## Problem

A block copolymer film on an impermeable substrate dries during rapid chamber venting. Find the solvent content at the substrate when the surface reaches the ordering composition.

**Conventions.** The coordinate $z$ is the polymer volume per unit area between the substrate and the point considered. It runs from $0$ at the substrate to the dry thickness $h$ at the surface, and $h$ stays fixed as the film shrinks. The content $s$ is solvent volume per polymer volume. The solvent-volume flux relative to the polymer, $j=-D\,\partial s/\partial z$, is positive outward, and $D$ is the constant diffusivity in this coordinate.

**Data.** The outward flux at the surface is $J=$ 100 nm/s, held constant for 0.1 s before the surface orders and until the substrate has ordered. The dry thickness is $h=$ 100 nm. The model assumes $D=$ 100000 nm²/s and ordering at each depth when $s$ falls to an assumed $s_o=$ 0.3.

## Wrong attempt

**This attempt is wrong.**

1. Solvent leaves the surface at flux $J$.
2. The same flux crosses every plane: $j(z)=J$.
3. Hence $\partial s/\partial z=-J/D$, and
$$s(z)=s_{\text{top}}+\frac{J}{D}(h-z).$$
4. With $s_{\text{top}}=s_o$, the substrate content is $s(0)=s_o+Jh/D=$ 0.400. **(Wrong answer)**

## Symptom

At $z=0$ the linear profile gives $j(0)=J=$ 100 nm/s. Solvent would have to enter through the impermeable substrate.

## Faulty line

Line 2 is at fault. A uniform flux removes no solvent from any layer inside the film, so it cannot describe a film that dries from its own stored solvent.

## Mended derivation

Solvent conservation and the two boundary conditions are
$$\frac{\partial s}{\partial t}=-\frac{\partial j}{\partial z},\qquad j(0)=0,\qquad j(h)=J.$$

In quasi-steady drying the profile keeps its shape, so $\partial s/\partial t$ is the same at every depth. Integrating the conservation law over the film gives
$$\frac{\partial s}{\partial t}=-\frac{J}{h},\qquad j(z)=\frac{Jz}{h}.$$

Fick's law then gives $\partial s/\partial z=-Jz/(Dh)$. Integration from $z$ to $h$ yields
$$\boxed{s(z)=s_{\text{top}}+\frac{Jh}{2D}\left(1-\frac{z^2}{h^2}\right)}$$

**Check of the quasi-steady premise.** A deviation from this profile obeys the diffusion equation with zero flux at both faces. Its slowest non-uniform mode is $\cos(\pi z/h)\,e^{-\pi^2Dt/h^2}$. After 0.1 s at constant $J$, this mode has shrunk to a fraction 5.2 × 10⁻⁵ of its initial amplitude, and the higher modes have shrunk further.

**Answer.** With $s_{\text{top}}=s_o$,
$$s(0)=s_o+\frac{Jh}{2D},$$
which equals 0.350. Since $s$ decreases towards the surface and falls at the same rate at every depth, the surface reaches the ordering composition first. The substrate follows after
$$\Delta t=\frac{s(0)-s_o}{J/h}=\frac{h^2}{2D},$$
or 50 ms. The flux $J$ sets the content difference but cancels from this delay.

## Size of the error

| Quantity | Linear profile (wrong) | Parabolic profile |
|---|---:|---:|
| Substrate content $s(0)$ | 0.400 | 0.350 |
| Excess over surface, $s(0)-s_o$ | 0.100 | 0.0500 |
| Ordering delay at rate $J/h$ | 100 ms | 50 ms |

The slip overstates the substrate content by $Jh/(2D)=$ 0.0500. It doubles both the content difference across the film and the predicted ordering delay.

The plot below shows both profiles at the moment the surface reaches $s_o=$ 0.3, for $J=$ 100 nm/s, $h=$ 100 nm and $D=$ 100000 nm²/s. They share the same content and slope at the surface, but towards the substrate the parabola flattens to zero slope, as the impermeable boundary requires, while the wrong line keeps rising.

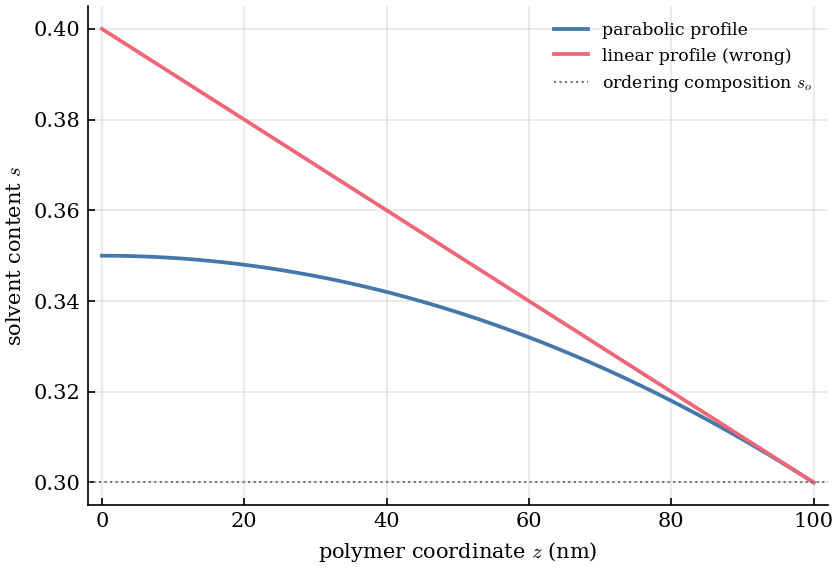

